# Colpa's paraunitary diagonalisation, worked out for a canted antiferromagnet

**How to use this guide.** At each "Predict" prompt, write down your answer before reading on.

## 1. Premises and conventions

Take $N$ boson species on a finite periodic lattice, with $[a_{\mathbf k m},a^\dagger_{\mathbf k' n}]=\delta_{\mathbf k\mathbf k'}\delta_{mn}$. Collect them in the column

$$\Psi_{\mathbf k}=(a_{\mathbf k1},\dots,a_{\mathbf kN},\,a^\dagger_{-\mathbf k1},\dots,a^\dagger_{-\mathbf kN})^T .$$

Up to a constant, the quadratic Hamiltonian is

$$\mathcal H=\frac12\sum_{\mathbf k}\Psi^\dagger_{\mathbf k}H_{\mathbf k}\Psi_{\mathbf k},\qquad
H_{\mathbf k}=\begin{pmatrix}A_{\mathbf k}&B_{\mathbf k}\\ B^*_{-\mathbf k}&A^*_{-\mathbf k}\end{pmatrix},$$

with $A_{\mathbf k}=A^\dagger_{\mathbf k}$ and $B_{\mathbf k}=B^T_{-\mathbf k}$, so $H_{\mathbf k}$ is Hermitian. Two further matrices are needed:

$$\sigma_3=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \Sigma_1=\begin{pmatrix}0&1\\1&0\end{pmatrix},$$

written in $N\times N$ blocks. Quantities $\omega$ are energies, with $\hbar$ absorbed. The main premise is that **$H_{\mathbf k}$ is positive definite for every $\mathbf k$**.

> **Predict 1.** We substitute $\Psi_{\mathbf k}=T_{\mathbf k}\Phi_{\mathbf k}$. Must $T_{\mathbf k}$ be unitary for the new operators to be bosons?

The commutators of the old column are $[\Psi_i,\Psi_j^\dagger]=(\sigma_3)_{ij}$, because the lower half contains creation operators. Requiring the same for $\Phi$ gives $T\sigma_3T^\dagger=\sigma_3$. This is the paraunitary condition, and it replaces unitarity.

It is equivalent to $T^\dagger\sigma_3T=\sigma_3$. Indeed, the latter says that $\sigma_3T^\dagger\sigma_3$ is a left inverse of the square matrix $T$. It is then also a right inverse, so $T\sigma_3T^\dagger\sigma_3=1$, which is the former. The reverse implication follows in the same way.

The task is therefore to find $T$ with

$$T^\dagger\sigma_3T=\sigma_3,\qquad T^\dagger HT=E,\quad E\ \text{diagonal and positive}.$$

## 2. The construction

Suppress the index $\mathbf k$ for now.

**Step 1: factorise.** By Cholesky's theorem, a positive definite Hermitian matrix can be written $H=K^\dagger K$ with $K$ invertible.

**Step 2: form a Hermitian matrix.** Let $M=K\sigma_3K^\dagger$.

> **Predict 2.** How many eigenvalues of $M$ are positive?

Sylvester's law of inertia states that $K\sigma_3K^\dagger$, with $K$ invertible, has as many positive, negative and zero eigenvalues as $\sigma_3$. Hence $M$ has $N$ positive and $N$ negative eigenvalues.

**Step 3: diagonalise with a unitary matrix.** Since $M$ is Hermitian, there is a unitary $U$ with $U^\dagger MU=L$ diagonal. Order its columns so that the positive eigenvalues come first. Then

$$E=\sigma_3L$$

has positive entries, and $\sqrt E$ is a real, invertible diagonal matrix.

**Step 4: assemble.** Define

$$\boxed{T=K^{-1}U\sqrt E}$$

> **Predict 3.** Which of the two required conditions uses the factorisation of $H$, and which uses the eigenvalue problem of $M$?

The factorisation gives the energy condition:

$$T^\dagger HT=\sqrt E\,U^\dagger (K^\dagger)^{-1}K^\dagger K K^{-1}U\sqrt E=\sqrt E\,U^\dagger U\sqrt E=E .$$

For the other condition, note that $(K^\dagger)^{-1}\sigma_3K^{-1}=(K\sigma_3K^\dagger)^{-1}=M^{-1}$, because $\sigma_3^{-1}=\sigma_3$. Therefore

$$T^\dagger\sigma_3T=\sqrt E\,U^\dagger M^{-1}U\sqrt E=\sqrt E\,L^{-1}\sqrt E=EL^{-1}=\sigma_3 .$$

Diagonal matrices commute, which justifies the third equality. Both conditions hold.

The factor $K$ need not be triangular. If $K'=VK$ with $V$ unitary, then $M'=VMV^\dagger$ has the same eigenvalues, $U'=VU$ diagonalises it, and $K'^{-1}U'\sqrt E=K^{-1}U\sqrt E$. We shall use this freedom below.

**The premise is also necessary.** Suppose some paraunitary $T$ gives $T^\dagger HT=E$ with positive entries. Then $H=(T^{-1})^\dagger ET^{-1}$, which is positive definite.

## 3. Why the negative eigenvalues are $-\omega_{-\mathbf k}$

From $T^\dagger\sigma_3T=\sigma_3$ we have $(T^\dagger)^{-1}=\sigma_3T\sigma_3$. Multiplying $T^\dagger HT=E$ by it from the left and then by $\sigma_3$ gives

$$\sigma_3HT=T\sigma_3E=TL .$$

So the columns of $T$ are eigenvectors of $\sigma_3H$, with the eigenvalues of $M$.

Let $X_{\mathbf k}$ be the first $N$ columns of $T_{\mathbf k}$, and let $\Omega_{\mathbf k}$ be the diagonal matrix of the positive eigenvalues $\omega_{\mathbf k}$. Then $H_{\mathbf k}X_{\mathbf k}=\sigma_3X_{\mathbf k}\Omega_{\mathbf k}$ and $X^\dagger_{\mathbf k}\sigma_3X_{\mathbf k}=1$.

> **Predict 4.** The block form implies $H_{\mathbf k}=\Sigma_1H^*_{-\mathbf k}\Sigma_1$. What does this do to an eigenvector found at $-\mathbf k$?

Set $Y_{\mathbf k}=\Sigma_1X^*_{-\mathbf k}$. Since $\Sigma_1\sigma_3=-\sigma_3\Sigma_1$,

$$H_{\mathbf k}Y_{\mathbf k}=\Sigma_1H^*_{-\mathbf k}X^*_{-\mathbf k}=\Sigma_1\sigma_3X^*_{-\mathbf k}\Omega_{-\mathbf k}=-\sigma_3Y_{\mathbf k}\Omega_{-\mathbf k},\qquad Y^\dagger_{\mathbf k}\sigma_3Y_{\mathbf k}=-1 .$$

The second relation shows that the $N$ columns of $Y_{\mathbf k}$ are linearly independent. They therefore account for all $N$ negative eigenvalues, which are $-\omega_{-\mathbf k}$.

Evaluating $X^\dagger_{\mathbf k}H_{\mathbf k}Y_{\mathbf k}$ by acting to the left and to the right gives

$$(\omega_{\mathbf k m}+\omega_{-\mathbf k n})\,(X^\dagger_{\mathbf k}\sigma_3Y_{\mathbf k})_{mn}=0 .$$

The first factor is positive, so $X^\dagger_{\mathbf k}\sigma_3Y_{\mathbf k}=0$. We may thus choose $T_{\mathbf k}=(X_{\mathbf k},Y_{\mathbf k})$, which satisfies both conditions. This choice obeys $T_{-\mathbf k}=\Sigma_1T^*_{\mathbf k}\Sigma_1$, so the lower half of $\Phi_{\mathbf k}$ really consists of the adjoints $b^\dagger_{-\mathbf k}$ of the upper half at $-\mathbf k$. With $E_{\mathbf k}=\mathrm{diag}(\omega_{\mathbf k},\omega_{-\mathbf k})$,

$$\mathcal H=\frac12\sum_{\mathbf k}\Phi^\dagger_{\mathbf k}E_{\mathbf k}\Phi_{\mathbf k}=\sum_{\mathbf k,m}\omega_{\mathbf km}\left(b^\dagger_{\mathbf km}b_{\mathbf km}+\tfrac12\right).$$

**A check with one species.** Let $A_{\mathbf k}=\alpha$, $A_{-\mathbf k}=\beta$ and $B_{\mathbf k}=B$ real, with $\alpha>0$ and $\alpha\beta>B^2$. A Cholesky factor is

$$K=\begin{pmatrix}\sqrt\alpha&B/\sqrt\alpha\\0&\sqrt{\beta-B^2/\alpha}\end{pmatrix}.$$

Its $M$ has trace $\alpha-\beta$ and determinant $-(\alpha\beta-B^2)$, so

$$\det(x-M)=x^2-(\alpha-\beta)x-(\alpha\beta-B^2).$$

The roots are $\omega_{\mathbf k}$ and $-\omega_{-\mathbf k}$, with

$$\omega_{\pm\mathbf k}=\sqrt{\left(\tfrac{\alpha+\beta}2\right)^2-B^2}\ \pm\ \frac{\alpha-\beta}2 .$$

## 4. What an indefinite matrix means

Suppose now that $\mathcal H$ comes from expanding spins about a stationary classical state, at leading order in $1/S$. Replacing the operators by complex amplitudes turns $\frac12\sum\Psi^\dagger H\Psi$ into the second-order change of the classical energy.

> **Predict 5.** If $H_{\mathbf k}z=\lambda z$ with $\lambda<0$, can the spins actually make the deviation $z$?

If $\mathbf k$ and $-\mathbf k$ are inequivalent, their amplitudes are independent, so any $z$ is allowed. The two terms together change the energy by $z^\dagger H_{\mathbf k}z<0$.

If they are equivalent, an allowed vector must obey $z=\Sigma_1z^*$. But $\Sigma_1z^*$ is then also an eigenvector with eigenvalue $\lambda$. At least one of $z+\Sigma_1z^*$ and $i(z-\Sigma_1z^*)$ is nonzero, and both are allowed.

Either way, a small deviation lowers the energy. **A negative eigenvalue of $H_{\mathbf k}$ means that the classical state is not an energy minimum.** A matrix with zero but no negative eigenvalues is a separate case: Colpa's premise fails, but second order does not decide about the minimum.

Real eigenvalues of $\sigma_3H$ are not a substitute for this test. For $H=-1$, the matrix $\sigma_3H=-\sigma_3$ has real eigenvalues, although every deviation lowers the energy.

## 5. A model of canted hematite

Consider a two-sublattice model of canted hematite. Each spin has $\zeta$ neighbours, all on the other sublattice:

$$\mathcal H=\sum_{\langle A,B\rangle}\left[J\,\mathbf S_A\cdot\mathbf S_B-D\,\hat{\mathbf z}\cdot(\mathbf S_A\times\mathbf S_B)\right]+\mathcal K\sum_i(S_i^z)^2-h\sum_iS_i^y .$$

Here $J,D,\mathcal K>0$. The field energy $h>0$ favours spins along $+y$. Define the energies $\varepsilon_J=\zeta SJ$, $\varepsilon_D=\zeta SD$ and $\kappa=\mathcal KS$.

**Classical state.** Take the spins in the plane, canted by $\varphi$ towards $y$:

$$\mathbf n_A=(\cos\varphi,\sin\varphi,0),\qquad \mathbf n_B=(-\cos\varphi,\sin\varphi,0).$$

The energy per pair of sublattice sites, divided by $S$, is

$$-\varepsilon_J\cos2\varphi-\varepsilon_D\sin2\varphi-2h\sin\varphi .$$

Setting its derivative to zero gives

$$\varepsilon_J\sin2\varphi-\varepsilon_D\cos2\varphi=h\cos\varphi .$$

This also cancels the terms linear in the in-plane deviations.

**Local axes.** For each sublattice use $\mathbf e_1=\hat{\mathbf z}\times\mathbf n$, $\mathbf e_2=\hat{\mathbf z}$ and $\mathbf e_3=\mathbf n$, a right-handed set. The scalar and vector products of these axes turn the part of a bond that contributes at second order into

$$-(J\cos2\varphi+D\sin2\varphi)(S^1_AS^1_B+S^3_AS^3_B)+J\,S^2_AS^2_B .$$

Insert the Holstein–Primakoff expansion at leading order,

$$S^1=\sqrt{\tfrac S2}(a+a^\dagger),\quad S^2=-i\sqrt{\tfrac S2}(a-a^\dagger),\quad S^3=S-a^\dagger a,$$

with $b$ in place of $a$ on sublattice $B$. Let $\tilde\varepsilon=\varepsilon_J\cos2\varphi+\varepsilon_D\sin2\varphi$. At $\mathbf k=0$ the two blocks are

$$A=\begin{pmatrix}P&Q\\Q&P\end{pmatrix},\qquad B=\begin{pmatrix}-\kappa&R\\R&-\kappa\end{pmatrix},$$

$$P=\tilde\varepsilon+\kappa+h\sin\varphi,\qquad Q=\tfrac12(\varepsilon_J-\tilde\varepsilon),\qquad R=-\tfrac12(\varepsilon_J+\tilde\varepsilon).$$

> **Predict 6.** The sublattices enter symmetrically. Which four vectors diagonalise $H_0$?

They are $v_{s\tau}=\frac12(1,s,\tau,s\tau)^T$ with $s,\tau=\pm1$. Their eigenvalues $\lambda_{s\tau}=P+sQ+\tau(-\kappa+sR)$ are

$$\lambda_{++}=h\sin\varphi,\qquad \lambda_{+-}=\varepsilon_J+\tilde\varepsilon+2\kappa+h\sin\varphi,$$

$$\lambda_{-+}=2\tilde\varepsilon+h\sin\varphi,\qquad \lambda_{--}=\tilde\varepsilon-\varepsilon_J+2\kappa+h\sin\varphi .$$

**Colpa's steps by hand.** When all four are positive, let $K$ have the rows $\sqrt{\lambda_{s\tau}}\,v^T_{s\tau}$. Then $K^\dagger K=H_0$. Because $\sigma_3v_{s\tau}=v_{s,-\tau}$, the matrix $M$ splits into one block for each $s$:

$$M_s=\begin{pmatrix}0&\omega_s\\\omega_s&0\end{pmatrix},\qquad \boxed{\omega_s=\sqrt{\lambda_{s+}\lambda_{s-}}}$$

Its eigenvalues are $\pm\omega_s$, with eigenvectors $(1,\pm1)^T/\sqrt2$. With $\rho_s=(\lambda_{s-}/\lambda_{s+})^{1/4}$, the positive-energy column of $T=K^{-1}U\sqrt E$ is

$$X_s=\frac1{\sqrt2}\left(\rho_sv_{s+}+\rho_s^{-1}v_{s-}\right)=\frac1{\sqrt2}(u_s,\,su_s,\,w_s,\,sw_s)^T,$$

$$u_s=\tfrac12(\rho_s+\rho_s^{-1}),\qquad w_s=\tfrac12(\rho_s-\rho_s^{-1}).$$

Its paranorm is $u_s^2-w_s^2=1$, as required.

## 6. Numerical illustration

All parameters are assumed values of the model: $\varepsilon_J=$ 60 meV, $\varepsilon_D=$ 1.5 meV, $\kappa=$ 0.2 meV and $h=$ 0.3 meV.

The stationarity condition gives $\varphi=$ 0.859 degrees, and then $\tilde\varepsilon=$ 60.018 meV. The four eigenvalues of $H_0$ are positive, so Colpa's construction applies:

| Mode | $\lambda_{s+}$ (meV) | $\lambda_{s-}$ (meV) | $\omega_s$ (meV) | $u_s$ | $w_s$ |
|---|---:|---:|---:|---:|---:|
| $s=+$ | 0.00450 | 120 | 0.736 | 6.435 | 6.356 |
| $s=-$ | 120 | 0.422 | 7.12 | 2.175 | −1.931 |

The eigenvalues of $M$ are thus $\pm$0.736 meV and $\pm$7.12 meV: two positive and two negative, as Sylvester's law requires.

**The part played by $D$.** With $D=0$ and the same field, stationarity reads $2\varepsilon_J\sin\varphi=h$, and the formula for the $s=+$ mode reduces to $h\sqrt{1+\kappa/\varepsilon_J}=$ 0.300 meV. In this model the Dzyaloshinskii–Moriya coupling raises that mode to 0.736 meV.

The $s=+$ mode rises steeply from zero at small fields when $D$ is present, and stays above the straight line found for $D=0$. The figure shows $\omega_+$ at $\mathbf k=0$ against the field energy $h$, with $\varepsilon_J=$ 60 meV and $\kappa=$ 0.2 meV held fixed, for $\varepsilon_D=$ 1.5 meV and for $D=0$.

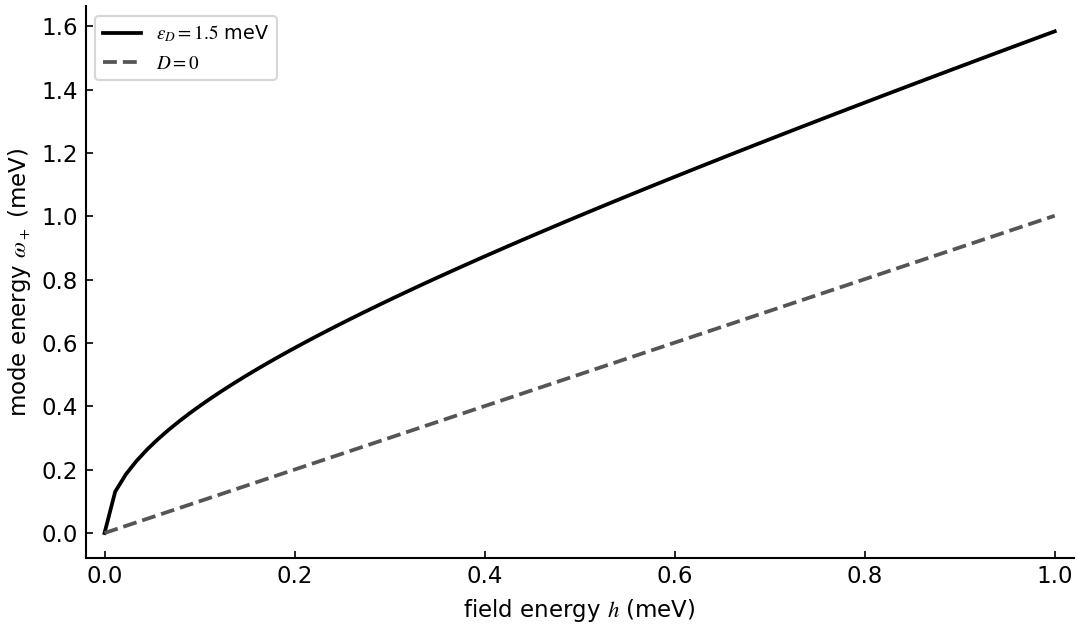

> **Predict 7.** Reverse the field but keep the solution canted towards $+y$. What will the construction report?

Replacing $h$ by $-h$ gives a stationary state with $\varphi=$ 0.573 degrees. Now $\lambda_{++}=-h\sin\varphi=$ −0.00300 meV is negative, so $H_0$ is indefinite and has no factorisation $K^\dagger K$.

The vector responsible, $v_{++}$, has equal real amplitudes on both sublattices. It moves each spin along $\hat{\mathbf z}\times\mathbf n$, which is a common rotation about $z$. Such a rotation turns the canted moment away from its unfavourable direction and lowers the energy: the state is not a minimum.

At $h=0$ the same eigenvalue vanishes. The matrix $H_0$ is then singular, and the construction at $\mathbf k=0$ needs the nonzero field used here.